## Weak inversion under a hole packet

A packet of stored charge of length $w$, which changes the local threshold by $D$ in a channel of length $L$, shifts the constant-current threshold by

$$\Delta V_0=n\phi_t\ln\left\{1+\frac{w}{L}\left[e^{D/(n\phi_t)}-1\right]\right\},\tag{1}$$

where $n$ is the ideality factor and $\phi_t=k_BT/e$ the thermal voltage. Equation (1) assumes weak inversion along the whole channel, including the part under the packet. Stored holes give $D<0$ and draw electrons into that part. We therefore drop the assumption of weak inversion, derive the first correction and evaluate it for $D$ = −1 V.

### The model

Take an n-channel transistor of width $Z$, with constant mobility $\mu$, constant $n$ and gate-stack capacitance $C_{ox}$ per unit area. The electrostatics is local (the gradual-channel approximation). The packet has abrupt edges and spans the width of the channel, so the local threshold $V_T(x)$ is $V_{T0}+D$ under the packet and $V_{T0}$ elsewhere.

Let $Q>0$ be the magnitude of the electron charge per unit area, $\psi$ the surface potential and $V$ the electron quasi-Fermi potential measured from the source. For a depletion charge linear in $\psi$, and Boltzmann statistics with a constant prefactor,

$$V_G-V_T(x)=n(\psi-\psi_T)+\frac{Q}{C_{ox}},\qquad Q=nC_{ox}\phi_t\,e^{(\psi-\psi_T-V)/\phi_t}.$$

The second relation defines the reference potential $\psi_T$, and with it the convention for $V_T$. The term $Q/C_{ox}$ is the voltage that the channel electrons add across the gate stack.

We work to first order in the drain voltage $V_D$, so that $Q$ is evaluated at $V=0$. With $q=Q/(nC_{ox}\phi_t)$ and $u=[V_G-V_T(x)]/(n\phi_t)$, eliminating $\psi$ gives

$$q+\ln q=u,\qquad\text{or}\qquad q=W(e^u),\tag{2}$$

where $W$ is the principal branch of the Lambert function. The current $I=\mu ZQ\,dV/dx$ is the same at every $x$. Dividing by $Q$ and integrating from source to drain yields

$$I=\frac{\mu Z\,nC_{ox}\phi_t\,V_D}{\int_0^L dx/q}.$$

A fixed current at fixed $V_D$ thus fixes $\int dx/q$. In the uncharged cell this criterion is met at a uniform charge $q_0$, that is, at $u_0=q_0+\ln q_0$. The number $q_0$ specifies the criterion, and a subthreshold criterion has $q_0\ll1$.

Write $f=w/L$ with $0<f<1$, $d=D/(n\phi_t)$ and $s=\Delta V/(n\phi_t)$, where $\Delta V$ is the change in gate voltage that restores the current. The charges $q_p$ under the packet and $q_b$ in the rest of the channel then obey

$$q_b+\ln q_b=u_0+s,\qquad q_p+\ln q_p=u_0+s-d,\tag{3}$$

$$\frac{1-f}{q_b}+\frac{f}{q_p}=\frac{1}{q_0}.\tag{4}$$

### Where the assumption enters

Weak inversion means dropping $q$ beside $\ln q$ in Eq. (2), so that $q=e^u$. This changes the charge by a factor $e^q$ and hence requires $q\ll1$ everywhere. Equations (3) become $q_b=q_0e^s$ and $q_p=q_0e^{s-d}$. The criterion $q_0$ then cancels from Eq. (4), leaving

$$s_0=\ln\left(1-f+fe^d\right),$$

which is Eq. (1). The charge that this solution places under the packet is

$$q_p=q_0\left[f+(1-f)e^{-d}\right].\tag{5}$$

It grows exponentially as $D$ becomes more negative, and reaches unity at

$$D_*=-n\phi_t\ln\frac{1/q_0-f}{1-f}.\tag{6}$$

For $D$ at or below $D_*$, the solution contradicts its own premise even though the criterion is in subthreshold.

### The first correction

To allow any value of $q_p$, we split the local resistance, which is proportional to $1/q$, into its weak-inversion part and a remainder. Equation (2) gives $e^{-u}=e^{-q}/q$, so

$$\frac1q=e^{-u}+h(q),\qquad h(q)=\frac{1-e^{-q}}{q}=\int_0^1e^{-qt}\,dt.$$

The integral shows that $h$ falls monotonically from 1 to 0, with $|h'|\le1/2$. For small $q$, $h=1-q/2+O(q^2)$, and for large $q$, $h\simeq1/q$.

Insert this split into the three terms of Eq. (4). The exponentials on the left add up to $e^{-u_0}e^{s_0-s}$. Multiplying by $e^{u_0}=q_0e^{q_0}$ and taking the logarithm gives

$$s-s_0=-\ln\left\{1+q_0e^{q_0}\left[h(q_0)-(1-f)h(q_b)-fh(q_p)\right]\right\}.\tag{7}$$

No expansion has been made so far. For $d<0$, Eqs. (3) imply $q_p>q_b$. By Eq. (4), $q_0$ is a weighted harmonic mean of the two, so $q_b<q_0<q_p$. Both $h(q_0)$ and $h(q_b)$ are therefore $1+O(q_0)$, and the square bracket equals $f[1-h(q_p)]+O(q_0)$. To first order in $q_0$, the shift is $\Delta V=\Delta V_0+\Delta V_1$, with

$$\boxed{\;\Delta V_1=-n\phi_t\,\frac{w}{L}\,q_0\left[1-\frac{1-e^{-q_p}}{q_p}\right],\qquad q_p=W\!\left(e^{u_0+s_0-d}\right).\;}\tag{8}$$

Here $s_0$ has replaced $s$ in the argument of $W$. Since $s-s_0=O(q_0)$ and $dq/du=q/(1+q)<1$, this changes $q_p$ by $O(q_0)$ and the result by $O(q_0^2)$. Because $h<1$, the correction is negative: it adds to the magnitude of the shift caused by the holes.

If the packet region is itself weakly inverted, all three values of $h$ are near 1 and their leading terms cancel in Eq. (7). Using $h\simeq1-q/2$, $q_b\simeq q_0e^{s_0}$ and Eq. (5) then gives

$$s-s_0\simeq-f(1-f)(\cosh d-1)\,q_0^2.$$

A correction of first order in $q_0$ therefore signals that the packet region has left weak inversion.

### A strongly inverted packet region

For $q_p\gg1$, the bracket in Eq. (8) becomes $1-1/q_p$. To identify its two terms, let $\rho=fq_0/q_p$ be the packet's share of the channel resistance. Equation (4) gives $q_b=(1-f)q_0/(1-\rho)$. The first of Eqs. (3) gives $s=\ln(q_b/q_0)+q_b-q_0$, and expansion in $\rho$ leads to

$$s=\ln(1-f)-fq_0+\left[1+(1-f)q_0\right]\rho+O(\rho^2).\tag{9}$$

The first term is the limit of Eq. (1) for $D\to-\infty$. The packet acts as a short circuit, and the remaining length $L-w$ carries the criterion current with the smaller charge $(1-f)q_0$.

The second term comes from that remaining length. Its charge has fallen by $fq_0$, so the voltage $Q/C_{ox}$ has fallen by $n\phi_tfq_0$, and the gate voltage falls by this additional amount.

The third term has the opposite sign and comes from the residual resistance of the packet region. Equation (2) gives $q_p\simeq|d|$ for large $|d|$. The shift consequently approaches its limit

$$\Delta V_\infty=n\phi_t\left[\ln(1-f)-fq_0\right]$$

as $1/|D|$, whereas Eq. (1) approaches its own limit exponentially.

### Size for the hole packet

Take $D$ = −1 V at $T$ = 300 K in a model cell with the assumed values $L$ = 100 nm, $w$ = 25 nm, $n$ = 1.3 and $q_0$ = 0.1. Then $n\phi_t$ = 33.6 mV and $d$ = −29.8, and Eq. (1) gives $\Delta V_0$ = −9.67 mV.

The local shift lies well beyond $D_*$ = −86.2 mV. Equation (5) would put $q_p$ at 6.3 × 10¹¹, while Eq. (8) gives $q_p$ = 24.1, so the packet region is strongly inverted. Its share of the resistance is $\rho$ = 0.0010 instead of the weak-inversion value 4.0 × 10⁻¹⁴. Both shares are small compared with unity, which is why so large an error in $q_p$ has a modest effect on the threshold.

The first correction is $\Delta V_1$ = −0.805 mV, or 8.3 % of $\Delta V_0$. The reduced voltage across the gate stack contributes −0.840 mV and the residual resistance of the packet region contributes +0.035 mV. Solving Eqs. (3) and (4) numerically gives a total shift of −10.47 mV, compared with the limit $\Delta V_\infty$ = −10.51 mV.

The table repeats the calculation for a lower and a higher assumed criterion.

| $q_0$ | $q_p$ from Eq. (8) | $\Delta V_1$ (mV) | Numerical $\Delta V-\Delta V_0$ (mV) | $\Delta V_1/\Delta V_0$ (%) |
|---|---|---|---|---|
| 0.01 | 21.8 | −0.0802 | −0.0801 | 0.83 |
| 0.1 | 24.1 | −0.805 | −0.803 | 8.3 |
| 0.3 | 25.3 | −2.42 | −2.40 | 25 |

Over the three rows, Eq. (8) deviates from the numerical correction by at most 0.96 %. Equation (1) assigns the same shift to every row. With the assumption of weak inversion dropped, the shift of the model cell depends on the criterion, through a term nearly proportional to the current chosen to define the threshold.

The shifts for different criteria nearly coincide at small $|D|$ and separate as the packet region leaves weak inversion: Eq. (1) levels off, while the numerical solution keeps falling slowly, and further for the higher criterion. The figure shows $\Delta V$ against $D$ for $q_0$ = 0.1 and 0.3, with $w/L$ = 0.25 and $n\phi_t$ = 33.6 mV held fixed, and marks $D_*$ for the lower of the two criteria. The first-order result $\Delta V_0+\Delta V_1$ follows the numerical curves closely, especially well beyond $D_*$.

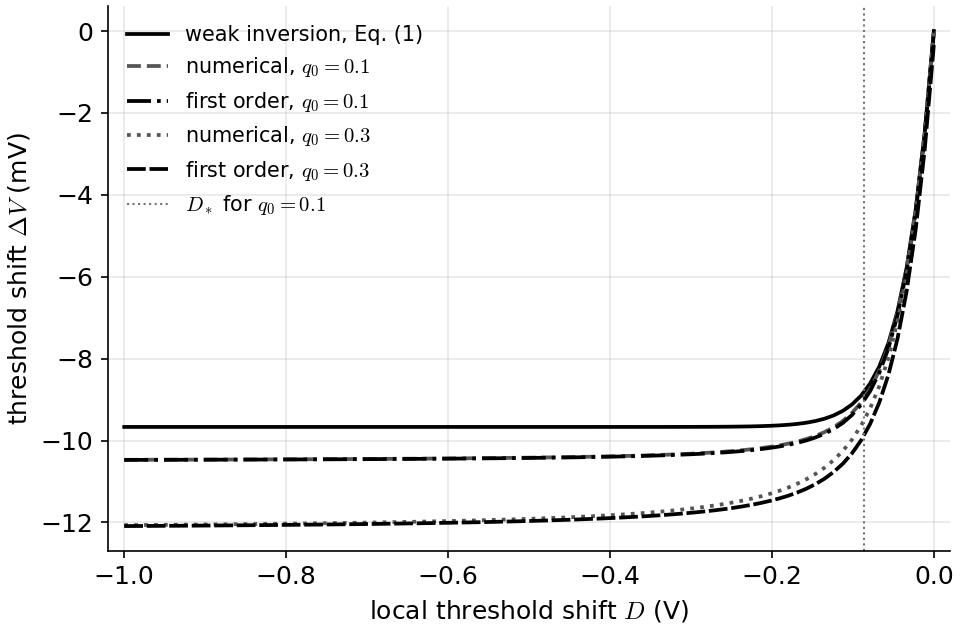

